# Thermal bound on the current exponent of multiple vibrational excitation

A bond that must climb $N$ vibrational levels before it breaks might be expected to break, at high current, at a rate proportional to the $N$th power of the current. In the model defined here that conclusion is wrong, and so is the attempt below that reaches it. The mended derivation shows that the current exponent passes through a maximum, which is smaller than $N$ and depends on the lattice temperature, and then falls to zero.

## Model and conventions

A Si–H bond at the interface between a silicon channel and its gate oxide is represented by its stretching mode, a harmonic oscillator with levels $n\hbar\omega$, $n=0,1,2,\dots$, measured from the ground level. The lattice temperature $T$ is held fixed when the current $I$ changes. We write

$$x=\frac{\hbar\omega}{k_BT}>0,\qquad q=e^{-x}<1 .$$

The premises are the following.

1. The level populations $p_n$ obey a master equation with transitions between neighbouring levels. The step $n\to n+1$ has the rate $(n+1)P_u$, and the step $n+1\to n$ has the rate $(n+1)P_d$. The factor $n+1$ comes from the squared matrix element of the bond displacement.
2. The lattice contributes a current-independent rate $w$ to $P_d$ and, by detailed balance, the rate $we^{-x}$ to $P_u$.
3. The hot carriers excite and de-excite the mode with equal probability. They contribute the same rate $S$ to $P_u$ and to $P_d$, and $S$ is proportional to $I$.
4. The bond breaks at a current-independent rate $\lambda$ from every level $n\ge N$, where $N\ge1$. We take $\lambda\ll w(1-q)$ and calculate the breaking rate $R$ per bond to first order in $\lambda$, that is, with the stationary populations of the ladder without breaking.

Premises 2 and 3 give

$$P_u=we^{-x}+S,\qquad P_d=w+S. \tag{1}$$

The net probability flux from level $n$ to level $n+1$, and the master equation, are

$$J_n=(n+1)\,(P_u\,p_n-P_d\,p_{n+1}),\qquad \frac{dp_n}{dt}=J_{n-1}-J_n, \tag{2}$$

with $J_{-1}=0$. In the stationary state all the fluxes equal $J_{-1}$ and therefore vanish. Hence $p_{n+1}=r\,p_n$ with $r=P_u/P_d$, and for $r<1$ the normalised populations are $p_n=(1-r)\,r^n$. Summing the geometric series from level $N$ upward gives

$$R=\lambda\sum_{n=N}^{\infty}p_n=\lambda\left(\frac{P_u}{P_d}\right)^{N}. \tag{3}$$

We measure the current by $s=S/w=I/I_0$, where $I_0$ is the current at which $S$ equals $w$. The quantity sought is the local current exponent

$$m=\frac{d\ln R}{d\ln I}=\frac{d\ln R}{d\ln s} \tag{4}$$

and its largest value.

## The wrong attempt

**The argument in this section is wrong, and so is its answer.** Its quantities carry a tilde and its equations the letter W.

The carriers pump the mode, so their rate is added to the thermal upward rate:

$$\tilde P_u=w\,(q+s). \tag{W1}$$

The mode loses its energy to the lattice, and the coupling to the lattice does not depend on the current, so the downward rate is held constant:

$$\tilde P_d=w. \tag{W2}$$

Insertion into Eq. (3) gives

$$\tilde R=\lambda\,(q+s)^N, \tag{W3}$$

and logarithmic differentiation gives

$$\tilde m=N\,\frac{s}{q+s}. \tag{W4}$$

The derivative $d\tilde m/ds=Nq/(q+s)^2$ is positive at every current. The attempt therefore finds no maximum: the exponent rises steadily from zero, passes $N/2$ at $s=q$, and approaches

$$\lim_{s\to\infty}\tilde m=N\qquad\text{(wrong)}. \tag{W5}$$

It concludes, wrongly, that $R\propto I^N$ at high current whatever the temperature, and that the slope of $\ln R$ against $\ln I$ counts the levels better the higher the current is.

## The symptom

By Eq. (3), $R/\lambda$ is the probability of finding the oscillator at or above level $N$, so $R$ cannot exceed $\lambda$. The rate (W3) reaches $\lambda$ at $s=1-q$ and grows without bound beyond that current. The limit (W5) is thus taken in a region where a probability is larger than one. No choice of prefactor removes the contradiction: if the exponent tended to $N$, then $\ln R$ would grow like $N\ln I$ and would pass any fixed ceiling.

The same fault appears in the energy balance. Multiplying the master equation by $n$ and summing over the levels gives, for the mean level number $\bar n=\sum_n n\,p_n$,

$$\frac{d\bar n}{dt}=\sum_{n=0}^{\infty}J_n=P_u(\bar n+1)-P_d\,\bar n=P_u-(P_d-P_u)\,\bar n. \tag{5}$$

With the rates (1), the damping coefficient is $P_d-P_u=w(1-q)$. It is positive and independent of the current, and $\bar n$ relaxes to the finite value $(q+s)/(1-q)$. With the rates of the attempt, the coefficient is $w(1-q-s)$. It changes sign at $s=1-q$, and above that current $\bar n$ grows exponentially in time, so that the stationary state used in (W3) does not exist. Carriers that drive each transition equally in both directions have been turned into an amplifier of the vibration.

## The faulty line

The faulty line is (W2). The lattice rate $w$ is indeed independent of the current, but it is one of two contributions to $P_d$. By premise 3, the carriers that add $S$ to the upward rate add $S$ to the downward rate as well.

Since $dP_u/d\ln I=dP_d/d\ln I=S$, Eq. (3) gives

$$m=N\left(\frac{S}{P_u}-\frac{S}{P_d}\right). \tag{6}$$

The attempt keeps the first term and loses the second. Freezing $P_d$ at some other constant would change the prefactor in (W3) and leave (W4) as it stands. Replacing $w+S$ by $w$ requires $S\ll w$, whereas (W5) sends $S$ to infinity at fixed $w$. In that limit both fractions in Eq. (6) tend to one, and the lost term cancels the term that was kept.

## The mended derivation

With both rates taken from Eq. (1),

$$R=\lambda\left(\frac{q+s}{1+s}\right)^N. \tag{7}$$

Because $q<1$, the ratio in brackets is below one at every finite current. The rate rises from the thermal value $\lambda e^{-Nx}$ at $s=0$ toward the ceiling $\lambda$, and the symptom is gone. Equation (6) becomes

$$m=N\left(\frac{s}{q+s}-\frac{s}{1+s}\right)=\frac{N(1-q)\,s}{(q+s)(1+s)}=\frac{N(1-q)}{1+q+s+q/s}. \tag{8}$$

In the last form the current enters through the combination

$$s+\frac{q}{s}=2\sqrt q+\left(\sqrt s-\sqrt{q/s}\right)^2,$$

which is smallest when the square vanishes, at $s_*=\sqrt q$. There the denominator of Eq. (8) is $(1+\sqrt q)^2$. Factorising $1-q=(1-\sqrt q)(1+\sqrt q)$ leaves $N(1-\sqrt q)/(1+\sqrt q)$, and with $\sqrt q=e^{-x/2}$ this is

$$\boxed{\,m_{\max}=N\tanh\frac{x}{4}\quad\text{at}\quad S_*=w\,e^{-x/2}\,} \tag{9}$$

under premises 1 to 4 at fixed lattice temperature.

The maximum lies at the geometric mean of the two lattice rates $we^{-x}$ and $w$. For $S\ll we^{-x}$ the current is a small addition to the thermal excitation, and $m\simeq N(1-q)s/q$. For $S\gg w$ it drives the populations of neighbouring levels toward equality, and $m\simeq N(1-q)/s$. The high-current limit of the exponent is therefore zero. At the maximum itself $r=(q+\sqrt q)/(1+\sqrt q)=e^{-x/2}$, so the mode has the populations of a thermal oscillator at temperature $2T$.

In terms of $u=\ln(s/s_*)$, Eq. (8) reads

$$m=\frac{N\sinh(x/2)}{\cosh(x/2)+\cosh u}. \tag{10}$$

The peak is symmetric on a logarithmic current axis. Its area is the total rise of $\ln R$, namely $\int_{-\infty}^{\infty}m\,du=Nx$, whereas the area under (W4) diverges. The exponent stays above a fraction $f$ of its maximum for $|u|<u_f$, where

$$\cosh u_f=\frac{1+\cosh(x/2)}{f}-\cosh\frac{x}{2}. \tag{11}$$

The bound also holds for a slope taken between two currents $I_1$ and $I_2$. The ratio $\ln(R_1/R_2)/\ln(I_1/I_2)$ is the average of $m$ over that interval of $\ln I$, so it cannot exceed $m_{\max}$.

Finally, let $E_b=N\hbar\omega$ be the threshold energy for breaking. Since $\tanh y$ is smaller than both 1 and $y$ for $y>0$,

$$m_{\max}<\min\left(N,\ \frac{E_b}{4k_BT}\right). \tag{12}$$

Dividing a fixed threshold into more and smaller steps thus cannot raise the exponent indefinitely. As $x\to0$ at fixed $E_b$ and $T$, the maximum tends to $E_b/4k_BT$, while the false limit $N$ diverges.

## Size of the error

Comparison of (W3) and (W4) with Eqs. (7) and (8) gives

$$\frac{\tilde R}{R}=(1+s)^N,\qquad \tilde m-m=\frac{Ns}{1+s},\qquad \frac{m}{\tilde m}=\frac{1-q}{1+s}. \tag{13}$$

The attempt overestimates both the rate and the exponent at every nonzero current.

For the Si–H stretching mode at $T$ = 300 K we take an assumed quantum $\hbar\omega$ = 0.25 eV and an assumed threshold level $N$ = 6, so that $E_b$ = 1.50 eV. The numbers that follow belong to this model. They are $x$ = 9.67 and $q$ = 6.31 × 10⁻⁵, and Eq. (9) gives $m_{\max}$ = 5.905 at $s_*$ = 0.00794. The second bound in Eq. (12) is 14.5, so $N$ is the tighter of the two.

As an estimate of the largest exponent, the false limit $N$ is too high by $2N/(e^{x/2}+1)$ = 0.095, which is 1.6 percent of $N$. The larger error lies in the current at which that exponent is expected, as the table shows.

| $s=I/I_0$ | Correct $m$ | Wrong $\tilde m$ | $\tilde R/R$ |
|---|---|---|---|
| $q$ = 6.31 × 10⁻⁵ | 3.000 | 3.000 | 1.0004 |
| $s_*$ = 0.00794 | 5.905 | 5.953 | 1.049 |
| 0.1 | 5.451 | 5.996 | 1.77 |
| 1 | 3.000 | 6.000 | 64 |
| 10 | 0.545 | 6.000 | 1.77 × 10⁶ |

By Eq. (11), the correct exponent exceeds 90 percent of its maximum between $s$ = 4.92 × 10⁻⁴ and $s$ = 0.128. By Eq. (13), the wrong rate is within 10 percent of the correct one up to $s$ = 0.0160, a current above $s_*$. A comparison of rates at that tolerance, made at currents up to the peak, would therefore not reveal the slip.

The plot below shows the correct and the wrong exponent against the current on a logarithmic axis, for $N$ = 6 and $\hbar\omega$ = 0.25 eV. At $T$ = 300 K the two nearly coincide up to $s_*$, beyond which the wrong exponent stays close to $N$ while the correct one falls to zero as the mirror image of its rise. With the lattice at 600 K instead, the correct peak is narrower, lies at a higher $s$ and reaches only 5.02.

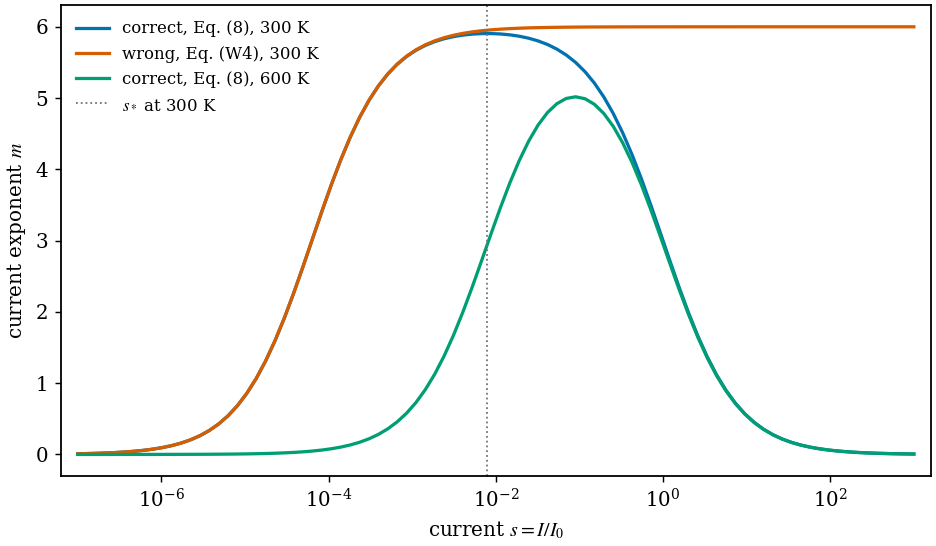

At $s=1$ the correct exponent is $(N/2)\tanh(x/2)$, about half of $N$, while the attempt gives nearly $N$. Reading the slope at this current as the number of levels would yield a threshold of 0.75 eV in place of 1.50 eV.

The slip also enters a lifetime projection. At constant current the fraction of unbroken bonds decays as $e^{-Rt}$, so the time $\tau$ needed to break a given fraction is proportional to $1/R$. Suppose that the prefactor of each formula is fitted to the same lifetime at a stress current $s_1$, and that each is then used to predict the lifetime at a lower operating current $s_2$. The prefactors cancel in the ratios of rates, and

$$\frac{\tilde\tau(s_2)}{\tau(s_2)}=\frac{\tilde R(s_1)/\tilde R(s_2)}{R(s_1)/R(s_2)}=\left(\frac{1+s_1}{1+s_2}\right)^N>1. \tag{14}$$

For $s_1$ = 1 and $s_2$ = 0.01, the correct ratio of operating lifetime to stress lifetime is 1.60 × 10¹⁰, which corresponds to a mean exponent of 5.10. The attempt predicts a ratio of 9.63 × 10¹¹ and a mean exponent of 5.99, above the bound (9). It overestimates the operating lifetime by a factor of 60.3.